MARGIN COMMENTS ON THE ESCAPE TIME FROM A SMOOTH POTENTIAL POCKET

The annotated line: an overdamped electron sits in a one-dimensional pocket of depth B ≫ kT. Its energy curvature is a at the bottom and −b at the barrier top. Its mean escape time toward the drain is

τ = 2π kT exp(B/kT) / (D √(ab)).

[1] Beside “one-dimensional pocket”: what is assumed about the energy

U(x) is the potential energy of the electron, not the electrostatic potential, so the electron is driven toward lower U. The coordinate x runs along the transfer path, from a reflecting wall at x = l to the drain at x = d, where the electron is removed on arrival. The premises are:

• U is static and twice continuously differentiable on the finite interval from l to d.
• U falls strictly from l to 0, rises strictly from 0 to s, and falls strictly from s to d, with l < 0 < s < d.
• U(0) = 0 and U(s) = B.
• U″(0) = a > 0 and U″(s) = −b < 0.
• The energy is U(x) plus a part that depends on the transverse coordinates alone, and the motion along x is independent of them.
• There is one electron, with no recombination, and D does not depend on x.

Both a and b are positive energies per length squared. D√(ab) is then an energy per time, and τ is a time.

[2] Beside “overdamped”: the flux, and why D brings kT with it

Let p(x,t) be the probability density of the electron's position. Overdamped motion means that the mean drift velocity follows the local force, −U′/ζ, with a friction coefficient ζ. Adding diffusion gives the flux

j = −D ∂p/∂x − p U′/ζ.

In thermal equilibrium in a closed pocket, p is proportional to exp(−U/kT) and j vanishes. Inserting this p gives D U′/kT = U′/ζ, hence ζ = kT/D, the Einstein relation. The flux can now be written as one derivative:

j = −D exp(−U/kT) ∂/∂x [exp(U/kT) p].

The product rule confirms it: the derivative of the exponential supplies the drift term, and the derivative of p supplies the diffusion term.

[3] Again beside “overdamped”: a number that measures inertia

Near the barrier top, put X for the mean displacement from s. With an effective mass m and the same friction, its equation of motion is m Ẍ = −ζ Ẋ + b X. A growing solution exp(λt) requires mλ² + ζλ − b = 0, whose positive root is

λ = (b/ζ) · [√(1 + 4r) − 1]/(2r), with r = b m/ζ² = b m D²/(kT)².

As r → 0 the bracketed factor tends to 1, and λ tends to b/ζ, the value obtained without inertia. At the barrier top, then, the overdamped premise is the condition r ≪ 1.

[4] Beside “mean escape time”: from survival to an integral over position

Let the electron start at x₀, with l ≤ x₀ < s. Its survival probability is S(t) = ∫ p(x,t) dx, taken from l to d. The density of arrival times is −dS/dt, so integration by parts gives the mean arrival time

M₁(x₀) = −∫₀^∞ t (dS/dt) dt = ∫₀^∞ S dt.

The boundary term t S vanishes at late times for the following reason. On a finite interval with bounded U, the evolution of p is a regular Sturm–Liouville problem with discrete decay rates. A zero rate would need a steady p. The reflecting wall would give it zero flux, hence p proportional to exp(−U/kT), and this contradicts p(d) = 0. All rates are therefore positive, and S decays exponentially at late times.

Define the time spent per unit length, N(x|x₀) = ∫₀^∞ p dt. Then M₁(x₀) = ∫ N(x|x₀) dx.

[5] Beside the double integral: no backward equation is needed

Conservation of probability reads ∂p/∂t = −∂j/∂x. Integrate it over all times. The left side gives 0 − δ(x − x₀), because the electron starts at x₀ and finally leaves. With J(x) = ∫₀^∞ j dt this becomes

dJ/dx = δ(x − x₀).

The wall gives J(l) = 0. Thus J = 0 to the left of x₀ and J = 1 to its right: the net number of crossings toward the drain is one. Using the flux of comment 2,

−D exp(−U/kT) d/dx [exp(U/kT) N] = J(x).

Integrate from x to d and use N(d) = 0:

N(x|x₀) = (1/D) exp(−U(x)/kT) ∫ exp(U(y)/kT) dy, with y from max(x, x₀) to d.

Now integrate over x, renamed z. The conditions y > x₀ and y > z define the same region whichever variable is integrated first, so

M₁(x₀) = (1/D) ∫ dy ∫ dz exp{[U(y) − U(z)]/kT}, with y from x₀ to d and z from l to y.

This holds for any ratio B/kT under the stated premises.

[6] Beside “the integrals are dominated by the top and the bottom”: a drain below the pocket does no harm

If U(d) < 0, the factor exp(−U(z)/kT) is larger near the drain than at the pocket bottom. The two factors must therefore be judged together, through the climb F(y,z) = U(y) − U(z) with z ≤ y. There are three cases.

• If y ≤ 0, both points lie on the falling left side, and F ≤ 0.
• If z ≥ s, both points lie on the falling side toward the drain, and F ≤ 0.
• If y > 0 and z < s, then U(y) ≤ B, with equality at y = s alone, and U(z) ≥ 0, with equality at z = 0 alone.

Hence F has a single maximum, B, at y = s and z = 0. This point is inside the region of integration, because x₀ < s < d and l < 0 < s.

[7] Beside “expand to second order”: why the Gaussian step is a limit

Choose any η between 0 and 1. Since U″ is continuous, there is a small rectangle around (s, 0) on which −U″(y) lies between (1 − η)b and (1 + η)b, and U″(z) between (1 − η)a and (1 + η)a. The first derivatives vanish at s and 0, so Taylor's theorem places F between

B − (1 + η)[b(y − s)² + a z²]/2 and B − (1 − η)[b(y − s)² + a z²]/2.

The Gaussian integral over the whole line is ∫ exp(−b w²/2kT) dw = √(2πkT/b), and likewise for a. As kT → 0 at fixed U, the peak width shrinks as √(kT), and the part of each Gaussian outside the fixed rectangle vanishes relative to the whole. The rectangle's contribution, divided by

G = 2πkT exp(B/kT)/√(ab),

is therefore confined in the limit between 1/(1 + η) and 1/(1 − η).

Outside the rectangle F ≤ B − δ for some δ > 0, because F is continuous on a closed bounded region and its single maximum has been cut out. That contribution, divided by G, is at most

(d − l)² √(ab) exp(−δ/kT)/(2πkT),

which tends to 0. As η was arbitrary, D M₁/G → 1. This is the annotated line:

M₁(x₀)/τ → 1, with τ = 2πkT exp(B/kT)/(D√(ab)).

The ratio M₁/τ depends on the shape U/B and on B/kT. The premise B ≫ kT therefore means the limit B/kT → ∞ at fixed shape.

[8] Beside “escape”: reaching the top is half of the time

The starting point x₀ has dropped out, as have the wall position and the drain position, provided x₀ < s < d. Putting the drain exactly at the top, d = s, changes the result. The maximum of F then lies on the edge y = s, half of the Gaussian in y remains, and the mean time becomes τ/2 at leading order.

The other half follows from the same integral with x₀ = s and the drain beyond the top: again half of the Gaussian in y remains. An electron placed on the top thus needs τ/2 on average. The two halves add up to τ, as they must for a continuous path that first reaches s and then d.

[9] Beside “rate = 1/τ”: the mean fixes the whole distribution

Let Mₙ(x₀) be the mean of the n-th power of the arrival time, Mₙ = n ∫₀^∞ tⁿ⁻¹ S dt. For n ≥ 2 write tⁿ⁻¹ = (n − 1) ∫₀ᵗ (t − v)ⁿ⁻² dv. The electron has no memory, so survival to a time v + w is survival to some z at time v followed by survival for w from z. This gives

Mₙ(x₀) = n ∫ N(z|x₀) Mₙ₋₁(z) dz.

Suppose Mₙ₋₁/τⁿ⁻¹ → (n − 1)! for every start left of s, which is proved above for n = 2. Pick c between 0 and s. A continuous path from a point left of c passes c before it reaches d, so Mₙ₋₁(c) ≤ Mₙ₋₁(z) ≤ Mₙ₋₁(l) for z ≤ c, and the convergence is uniform there. By comments 6 and 7 the share of N at z > c tends to 0, while Mₙ₋₁(z) ≤ Mₙ₋₁(l) also holds there. Therefore Mₙ/τⁿ → n · (n − 1)! = n!.

These are the moments of an exponential distribution with mean 1, which is determined by its moments. The probability that the electron is still present after a time t tends to exp(−t/τ) at fixed t/τ, and 1/τ is the escape rate.

[10] Beside “activation energy”: the factor kT in front

Let a, b and B be independent of temperature. If D is also held fixed, the slope of ln τ against 1/kT is B − kT, because the prefactor contributes ln(kT). If instead the friction ζ = kT/D is held fixed, then τ = 2πζ exp(B/kT)/√(ab), and the slope is B. A barrier read from such a slope thus depends on what is assumed about D.

[11] Beside the pocket at a transfer-gate spacer: one worked case

Take a pocket of depth 120 meV at 300 K. The model potential is assumed to be

U = B(2q² − q⁴), with q = x/s,

with an assumed distance s = 200 nm from bottom to top, a wall at q = −1 and the drain at q = 3/2. It satisfies the premises of comment 1, and the drain lies below the pocket bottom. The assumed diffusion coefficient is D = 5 cm²/s, and the assumed effective mass is 0.3 electron masses.

Differentiating twice gives U″ = (B/s²)(4 − 12q²), hence

a = 4B/s² = 0.0120 meV/nm²,
b = 8B/s² = 0.0240 meV/nm².

The inertia number of comment 3 is r = 0.0153, and the corresponding factor in λ is 0.985.

With kT = 25.9 meV, the ratio B/kT is 4.64 and exp(B/kT) is 104. The annotated line gives

τ = 1.99 ns.

For a start at the pocket bottom, the double integral of comment 5, evaluated numerically for the same potential, gives M₁ = 2.21 ns, larger than τ by the factor 1.11. For the same shape at B/kT = 40 this factor is 1.010, closer to the limit 1.

The Gaussian step of comment 7 replaces the factor exp[(U − B)/kT] near the barrier top by exp[−b(x − s)²/2kT]; both are plotted against q for the model potential, at B/kT = 4.64 and at B/kT = 40. In the worked pocket the full factor lies visibly above the Gaussian on the pocket side of the top and below it on the drain side. At the larger ratio the peak is narrower and the two curves lie closer together.

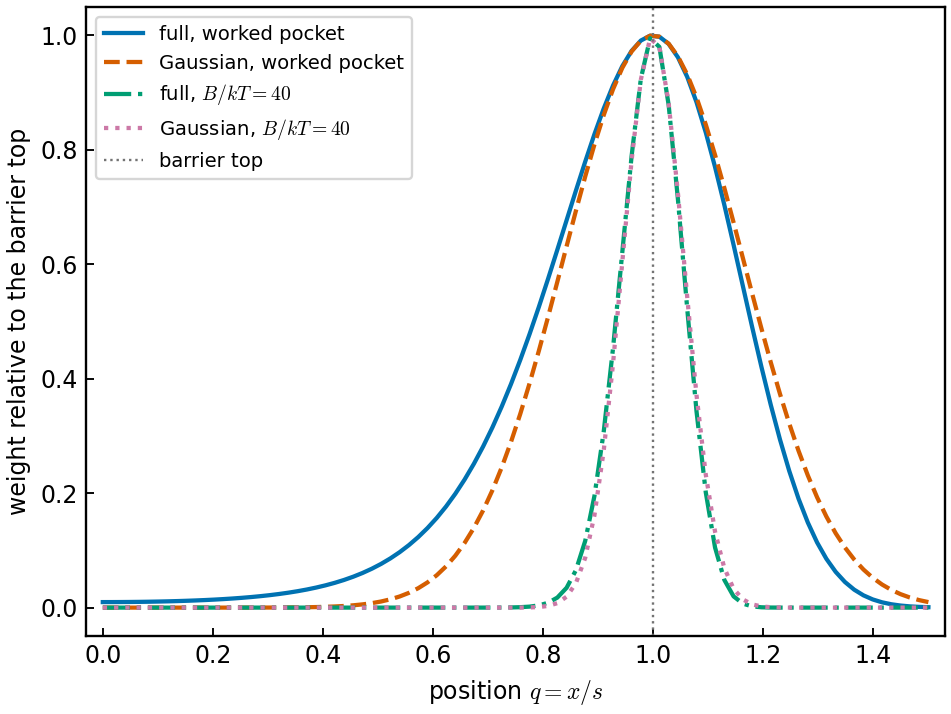

For a transfer window of 10 ns, the exponential law of comment 9, taken with the mean M₁, leaves the electron in the pocket with probability 0.011. These times belong to the model potential and its assumed parameters.